# Sneak-path resistance of a passive crosspoint array with floating lines

A voltage across one cell of a selectorless crosspoint array also drives current through the other cells. The derivation below finds the resistance of that parasitic path from Kirchhoff's current law, shows which stored data make it smallest, and turns it into a worst-case read margin.

## Premises and conventions

The array has $N$ word lines and $N$ bit lines, with $N\ge 2$ and one cell at each crossing. Cell $(i,j)$ joins word line $i$ to bit line $j$. The selected cell is $(1,1)$.

1. **Ohmic cells.** Cell $(i,j)$ carries the current $g_{ij}(u_i-w_j)$ from word line to bit line, where $u_i$ and $w_j$ are the line potentials. The conductance $g_{ij}>0$ does not depend on voltage.
2. **Two states.** Each cell is in the low-resistance state with $G_L=1/R_L$ or in the high-resistance state with $G_H=1/R_H$, and $R_H>R_L$.
3. **Ideal lines.** The lines have no resistance, so each has one potential. There is no leakage other than through the cells.
4. **Steady state.** No line is charging, so the currents at each line balance.
5. **Floating scheme.** The selected word line is at $u_1=V$ and the selected bit line at $w_1=0$. The other $2(N-1)$ lines are connected to nothing but their cells.

The *background* is the set of states of all cells except the selected one. The *sneak current* $I_s$ is the current that leaves word line 1 through the cells $(1,j)$ with $j\ge2$. The sneak conductance and resistance are
$$G_s=\frac{I_s}{V},\qquad R_{\text{sneak}}=\frac{1}{G_s}.$$

The selected cell connects the two driven lines directly, so it appears in none of the current balances of the floating lines. Their potentials, and hence $I_s$, do not depend on its state. The total current is therefore
$$I=(g_{11}+G_s)V,$$
which says that $R_{\text{sneak}}$ lies in parallel with the selected cell.

## Step 1: potentials of the floating lines

Let every background cell be in the low-resistance state. On a floating bit line $j\ge2$ the currents from all $N$ word lines sum to zero:
$$\sum_{i=1}^{N}\frac{u_i-w_j}{R_L}=0
\quad\Longrightarrow\quad
N w_j=V+\sum_{i=2}^{N}u_i .$$
The right-hand side does not contain $j$. All floating bit lines thus have the same potential, called $w$.

On a floating word line $i\ge2$ the currents to all $N$ bit lines sum to zero. With $w_1=0$,
$$\sum_{j=1}^{N}\frac{u_i-w_j}{R_L}=0
\quad\Longrightarrow\quad
N u_i=\sum_{j=2}^{N}w_j=(N-1)w .$$
The right-hand side does not contain $i$, so all floating word lines have the same potential $u$. Two equations remain:
$$N w=V+(N-1)u,\qquad N u=(N-1)w .$$

Multiply the first by $N$ and insert the second:
$$N^2w=NV+(N-1)^2w .$$
Since $N^2-(N-1)^2=2N-1$,
$$w=\frac{N}{2N-1}\,V,\qquad u=\frac{N-1}{2N-1}\,V .$$

## Step 2: the sneak resistance

Each of the $N-1$ unselected cells on word line 1 has the voltage
$$V-w=\frac{N-1}{2N-1}\,V .$$
Their currents add up to
$$I_s=(N-1)\frac{V-w}{R_L}=\frac{(N-1)^2}{2N-1}\,\frac{V}{R_L}.$$
Division of $V$ by $I_s$ gives

$$\boxed{R_{\text{sneak}}=R_L\,\frac{2N-1}{(N-1)^2}}$$

The current that arrives at bit line 1 provides a check. It comes from $N-1$ floating word lines at potential $u$ and equals $(N-1)u/R_L$, which is the same value of $I_s$.

### The same result as three resistors in series

Lines at equal potential can be joined without changing any current. The background then becomes three groups of parallel cells, connected in series:

| Group | Cells | Resistance | Voltage across group |
|---|---|---|---|
| Selected word line to floating bit lines | $N-1$ | $R_L/(N-1)$ | $V(N-1)/(2N-1)$ |
| Floating bit lines to floating word lines | $(N-1)^2$ | $R_L/(N-1)^2$ | $V/(2N-1)$ |
| Floating word lines to selected bit line | $N-1$ | $R_L/(N-1)$ | $V(N-1)/(2N-1)$ |

The sum of the resistances is
$$\frac{2R_L}{N-1}+\frac{R_L}{(N-1)^2}=R_L\,\frac{2(N-1)+1}{(N-1)^2},$$
in agreement with the boxed result. In the middle group the current flows from bit line to word line, since $w>u$. For $N=2$ each group holds one cell, and the formula gives the expected $3R_L$.

### Large arrays

Compare the result with $2R_L/N$:
$$\frac{R_{\text{sneak}}}{2R_L/N}=\frac{N(2N-1)}{2(N-1)^2}=1+\frac{3N-2}{2(N-1)^2}.$$
The last term is positive and tends to zero as $N\to\infty$. Hence $2R_L/N$ is the leading large-$N$ form, and it lies below the full result at every finite $N\ge2$.

## Step 3: which background gives the largest sneak current

For an arbitrary background, consider the power dissipated in its cells as a function of the floating potentials:
$$P=\sum_{(i,j)\ne(1,1)}g_{ij}(u_i-w_j)^2 .$$
This is a sum of squares with positive weights, hence a convex function. Its derivative with respect to a floating $u_i$ is
$$\frac{\partial P}{\partial u_i}=2\sum_{j}g_{ij}(u_i-w_j),$$
which is twice the net current leaving that line. The derivative with respect to a floating $w_j$ is likewise minus twice the net current entering the line. Both vanish when the currents balance. The physical potentials are therefore a stationary point of a convex function, and so they minimise $P$.

The minimum value follows by collecting the currents line by line. Let $J_i$ be the background current leaving word line $i$, and $K_j$ the background current entering bit line $j$. Then
$$P_{\min}=\sum_i u_iJ_i-\sum_j w_jK_j=V I_s=G_sV^2,$$
because $J_i=0$ and $K_j=0$ on the floating lines, $J_1=I_s$, and $w_1=0$.

Now raise any of the conductances. At each fixed set of potentials $P$ stays the same or grows, so its minimum cannot fall. Thus $G_s$ cannot fall when a background cell goes from high to low resistance. Two bounds follow for all data patterns:
$$\kappa G_H\le G_s\le\kappa G_L,\qquad
\kappa=\frac{(N-1)^2}{2N-1}=\frac{R_L}{R_{\text{sneak}}}.$$
The lower bound is reached with all background cells in the high-resistance state. It comes from Steps 1 and 2 with $R_H$ in place of $R_L$. The upper bound is reached with all of them in the low-resistance state.

## Step 4: the read circuit

A load of conductance $G_p=1/R_p$ connects a supply $V_r$ to the selected word line. The selected bit line is grounded, and the word-line potential is the output $V_{\text{out}}$. The sense input draws no current. Since $I_s$ is proportional to the word-line potential, the array still acts as the conductance $g_{11}+G_s$. The current balance at the output,
$$G_p(V_r-V_{\text{out}})=(g_{11}+G_s)V_{\text{out}},$$
gives
$$V_{\text{out}}=V_r\,\frac{G_p}{G_p+g_{11}+G_s}.$$
A selected cell in the high-resistance state gives the higher output on any one background.

### A fixed threshold

Suppose one threshold must serve all backgrounds. The output falls as $g_{11}+G_s$ rises. Every low-resistance reading must therefore have a larger total conductance than every high-resistance reading. With the bounds of Step 3 the condition is
$$G_L+\kappa G_H>G_H+\kappa G_L
\quad\Longleftrightarrow\quad
(1-\kappa)(G_L-G_H)>0 .$$
Because $G_L>G_H$, this requires $\kappa<1$, or
$$(N-1)^2<2N-1\quad\Longleftrightarrow\quad N^2-4N+2<0 .$$
Among integers $N\ge2$ this holds for $N=2$ and $N=3$ and fails from $N=4$ onwards. A larger ratio $R_H/R_L$ does not change the limit. For $N\ge4$ the reference must depend on the background.

### Margin with a reference that follows the background

Define the margin $\Delta$ as the difference between the outputs for the two states of the selected cell on the same background. A reference placed between these two outputs can separate them. Subtraction gives
$$\Delta=V_r\,\frac{G_p(G_L-G_H)}{(G_p+G_H+G_s)(G_p+G_L+G_s)} .$$
At fixed load both factors in the denominator grow with $G_s$, while the numerator is constant. The smallest margin thus occurs at the largest $G_s$. By Step 3 this is the background with all cells in the low-resistance state, whose sneak resistance is the boxed result.

## Step 5: the best load and its worst-case margin

For the worst-case background, write
$$a=G_H+\kappa G_L,\qquad b=G_L+\kappa G_L .$$
The margin then satisfies
$$\frac{V_r}{\Delta}=\frac{(G_p+a)(G_p+b)}{G_p(b-a)}
=\frac{1}{b-a}\left(G_p+\frac{ab}{G_p}+a+b\right).$$
By the inequality of arithmetic and geometric means, $G_p+ab/G_p\ge2\sqrt{ab}$, with equality at $G_p=\sqrt{ab}$. This load maximises the worst-case margin. Insert it and use $a+b+2\sqrt{ab}=(\sqrt a+\sqrt b)^2$:

$$\boxed{\frac{\Delta_{\text{wc}}}{V_r}=\frac{b-a}{(\sqrt a+\sqrt b)^2}=\frac{\sqrt b-\sqrt a}{\sqrt b+\sqrt a}}$$

With the ratio $\rho=R_H/R_L$ this becomes
$$\frac{\Delta_{\text{wc}}}{V_r}=\frac{1-1/\rho}{\left(\sqrt{\kappa+1/\rho}+\sqrt{\kappa+1}\right)^2}.$$
The sneak resistance enters through $\kappa$, but the margin also depends on $\rho$ and on the chosen load.

Two consequences follow.

**A bound set by the sneak resistance.** The numerator is less than 1, and each square root in the denominator exceeds $\sqrt\kappa$. Therefore
$$\frac{\Delta_{\text{wc}}}{V_r}<\frac{1}{4\kappa}=\frac{R_{\text{sneak}}}{4R_L}.$$
No increase of $R_H$ can lift the margin above this bound.

**Scaling with array size.** As $N\to\infty$, $\kappa/N\to1/2$. The denominator divided by $N$ then tends to 2, so
$$N\,\frac{\Delta_{\text{wc}}}{V_r}\to\frac12\left(1-\frac1\rho\right).$$
At fixed $\rho$, the leading large-$N$ margin is inversely proportional to the number of lines per side.

Both margin curves fall steadily as the array grows and approach straight lines on the logarithmic axes, as the inverse proportionality requires. They show $\Delta_{\text{wc}}/V_r$ at the best load for each $N$, with the resistance ratio held at the assumed values $\rho=2$ and $\rho=$ 10. The larger ratio brings the margin closer to the bound $R_{\text{sneak}}/(4R_L)$, which itself falls with $N$.

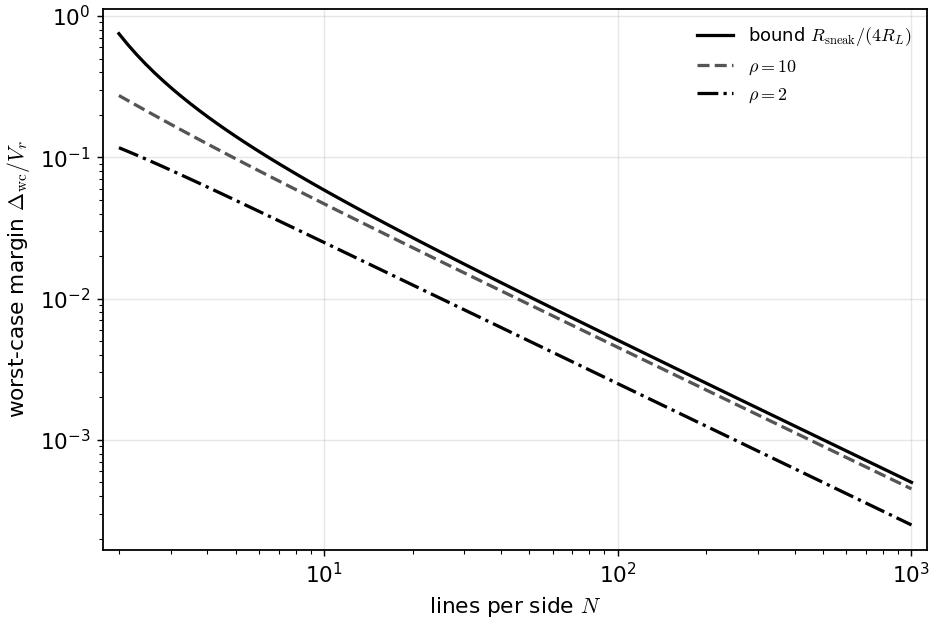

## Numerical illustration

Take a model array of interface-type Pr$_{0.7}$Ca$_{0.3}$MnO$_3$ cells with $N=$ 256 and a given $R_L$ of 10⁷ Ω. The cells are treated as ohmic, as in premise 1. The high resistance $R_H$ is assumed to be 10⁸ Ω, and the supply $V_r$ is assumed to be 1 V. The results belong to this model.

**Sneak resistance.** The factor $\kappa$ is 127.3, and the boxed formula of Step 2 gives
$R_{\text{sneak}}=$ 78.59 kΩ. The leading form $2R_L/N$ gives 78.12 kΩ. The full result exceeds it by 0.589 %.

**Resistance seen by the read circuit.** With all background cells in the low-resistance state, the selected cell in parallel with $R_{\text{sneak}}$ gives 77.97 kΩ in its low state and 78.52 kΩ in its high state.

**Load and margin.** The best load is $R_p=1/\sqrt{ab}=$ 78.25 kΩ. The worst-case margin is 1.76 mV, below the bound $V_rR_{\text{sneak}}/(4R_L)$ of 1.96 mV. For comparison, an isolated cell has $G_s=0$. The same optimisation with $a=G_H$ and $b=G_L$ then gives a margin of 519 mV.

The outputs at the load just found show both read problems:

| Background | Selected cell low | Selected cell high | Difference |
|---|---|---|---|
| All low | 499.1 mV | 500.9 mV | 1.76 mV |
| All high | 903.0 mV | 908.8 mV | 5.78 mV |

Within each row the high-resistance state gives the higher output. Across the rows the order reverses: a high-resistance cell on the all-low background gives a lower output than a low-resistance cell on the all-high background. A fixed threshold therefore fails in this array, as derived in Step 4. With a reference that follows the background, the total error of the reference and the sense circuit must fit inside the worst-case margin of 1.76 mV.